\section*{Four changes to a fully relaxed electron beam}

\textbf{Lecturer.} Electrons leave a cathode at an assumed temperature $T_c$ of 1800~K and are accelerated through $V$ = 50~kV. The beam is then compressed threefold in radius by static fields, without collisions, which raises its transverse temperature ninefold, to $T_\perp=9T_c$. It drifts as a uniform beam of constant radius until collisions have shared the random kinetic energy equally among three directions. How does the final rms energy spread respond if we make one of these changes?
\begin{itemize}
\item[(a)] The compression is sixfold instead of threefold.
\item[(b)] The voltage is 25~kV.
\item[(c)] The cathode is at 2160~K, with the threefold compression kept.
\item[(d)] The current is doubled at the same radius, voltage and $T_\perp$.
\end{itemize}

\textbf{Student.} For (b), the spread grows: a lower voltage cools the beam less along its axis. For (d), it grows too, because there are more collisions.

\textbf{Lecturer.} Let us test both claims. In the frame of the mean velocity $v_0$, let $u$ be the random axial velocity, with $kT_\parallel=m\langle u^2\rangle$; each transverse direction has $kT_\perp$ defined likewise. Let $U=eV$ be the energy gained in the acceleration. With Newtonian mechanics, and with the mean thermal energies neglected beside $U$, $mv_0^2=2U$. To first order in $u$, the axial energy in the laboratory deviates by $\delta E=mv_0u$. To first order in the random velocities, this is also the deviation of the total energy, so
\begin{equation}
\sigma_E^2=m^2v_0^2\langle u^2\rangle=2U\,kT_\parallel .
\end{equation}

\textbf{Student.} And the value of $T_\parallel$ before the collisions?

\textbf{Lecturer.} For thermionic emission, take the axial energies $w$ to have the distribution $e^{-w/kT_c}/kT_c$. Its variance is $(kT_c)^2$. Acceleration adds $U$ to every electron and leaves that variance unchanged. Next comes the compression.

\textbf{Student.} Why does threefold compression give a factor of nine?

\textbf{Lecturer.} Linear, collisionless compression from one waist to another takes $x$ to $x/C$ and the random velocity $u_x$ to $Cu_x$, preserving phase-space area. Temperature goes as $u_x^2$, so $T_\perp=C^2T_c$.

Let the two waists be at the same potential. In static fields each electron conserves its total energy, so one whose transverse energy rises from $w_\perp$ to $C^2w_\perp$ loses $(C^2-1)w_\perp$ axially. At the cathode $w_\perp$ is independent of $w$ and, being shared by two directions at $T_c$, has the same exponential distribution. The variance of the axial energy therefore becomes $G(kT_c)^2$, with $G=1+(C^2-1)^2$. Since the axial energy deviates by $mv_0u$, this variance equals $2U\,kT_\parallel$. Hence, before the collisions,
\begin{equation}
kT_\parallel=\frac{G(kT_c)^2}{2U},
\end{equation}
which is 181~mK for $T_\parallel$ here.

Now let the collisions act. We assume that the energy of mutual repulsion does not change, so random kinetic energy is conserved:
\begin{equation}
kT_\perp+\tfrac12kT_\parallel=\tfrac32kT_f .
\end{equation}
Putting $T_f$ in place of $T_\parallel$ in the spread gives
\begin{equation}
\sigma_E=\sqrt{\frac{2U\,k(2T_\perp+T_\parallel)}{3}}
=\sqrt{\frac{4U\,kT_\perp+G(kT_c)^2}{3}} .
\end{equation}
Since $T_\parallel<T_\perp$ at the start, sharing heats the axial motion until the temperatures are equal. This spread is therefore the ceiling for that process.

\textbf{Student.} My warmer $T_\parallel$ has vanished from the last form.

\textbf{Lecturer.} Its product with $2U$ is $G(kT_c)^2$, whatever the voltage. The voltage survives in the transverse term, so your sign for (b) reverses: a lower voltage reduces the spread. The transverse term also dominates: the other is less than a ten-thousandth of it in each of our cases. With the smaller term neglected, $\sigma_E\propto\sqrt{VT_\perp}$. Predict again.

\textbf{Student.} In (a), doubling $C$ quadruples $T_\perp$, so the spread doubles. In (b), halving $V$ divides it by $\sqrt2$. In (c), $T_\perp$ follows $T_c$, so the spread rises as $\sqrt{T_c}$. But surely (d) still raises it?

\textbf{Lecturer.} The ceiling already assumes complete sharing. Extra collisions find no temperature difference left to remove, and the current does not enter the energy balance. The effect is zero under our premises. Now calculate:

\begin{center}
\begin{tabular}{lcc}
Case & $\sigma_E$ (eV) & Ratio to original\\
\hline
Original & 305 & 1\\
(a) Sixfold compression & 610 & 2.00\\
(b) Lower voltage & 216 & 0.707\\
(c) Hotter cathode & 334 & 1.10\\
(d) Doubled current & 305 & 1
\end{tabular}
\end{center}

\textbf{Student.} You used Newton at 50~kV. Could relativity overturn the sign in (b)?

\textbf{Lecturer.} Write $p_0$ for the mean laboratory momentum. A Lorentz boost of the small random motion gives $\delta E=p_0u$, with
\begin{equation}
\frac{p_0^2}{m}=2U\left(1+\frac{U}{2mc^2}\right).
\end{equation}
This replaces $2U$ in the transverse term. With the smaller term again neglected, the spread still increases with $V$, so the sign stands. The original spread becomes 312~eV, an increase of 2.4\,\%.

\textbf{Student.} So compression raises the ceiling by heating the transverse motion, and voltage raises it by converting a given axial velocity spread into a larger energy spread.

\textbf{Lecturer.} Yes. In the Newtonian approximation, with the smaller term neglected, both act through the product $VT_\perp$.

The plot below shows the Newtonian $\sigma_E$ after complete sharing against the voltage, for threefold compression with the cathode at 1800 K, and with either the compression raised to sixfold or the cathode heated to 2160 K. All three curves rise with $V$. At any voltage shown, doubling the compression doubles the spread, while the hotter cathode raises it only slightly.

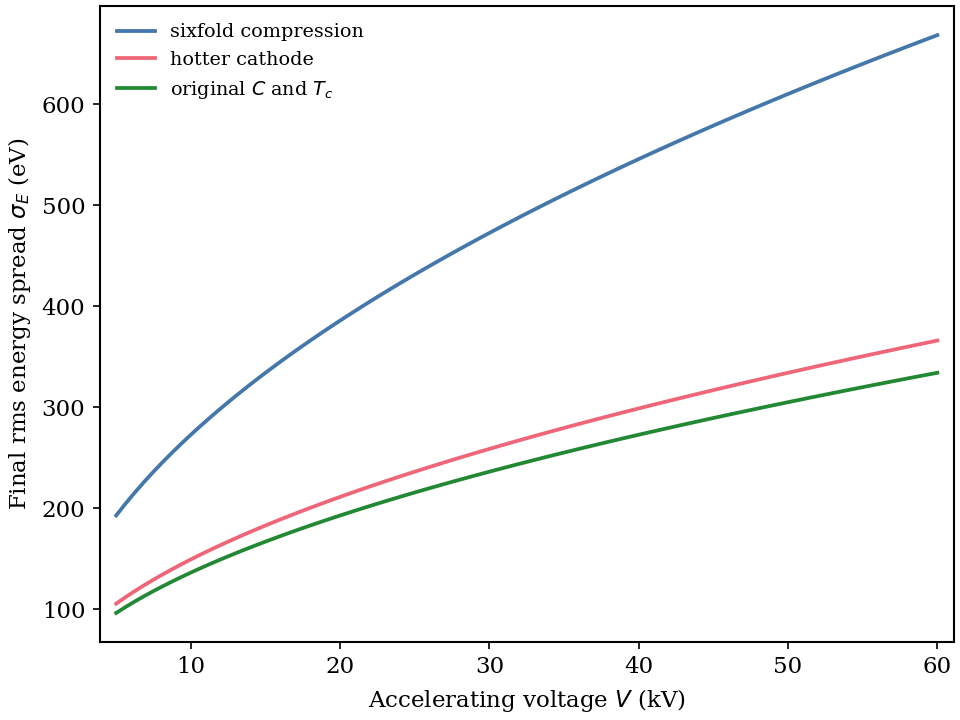

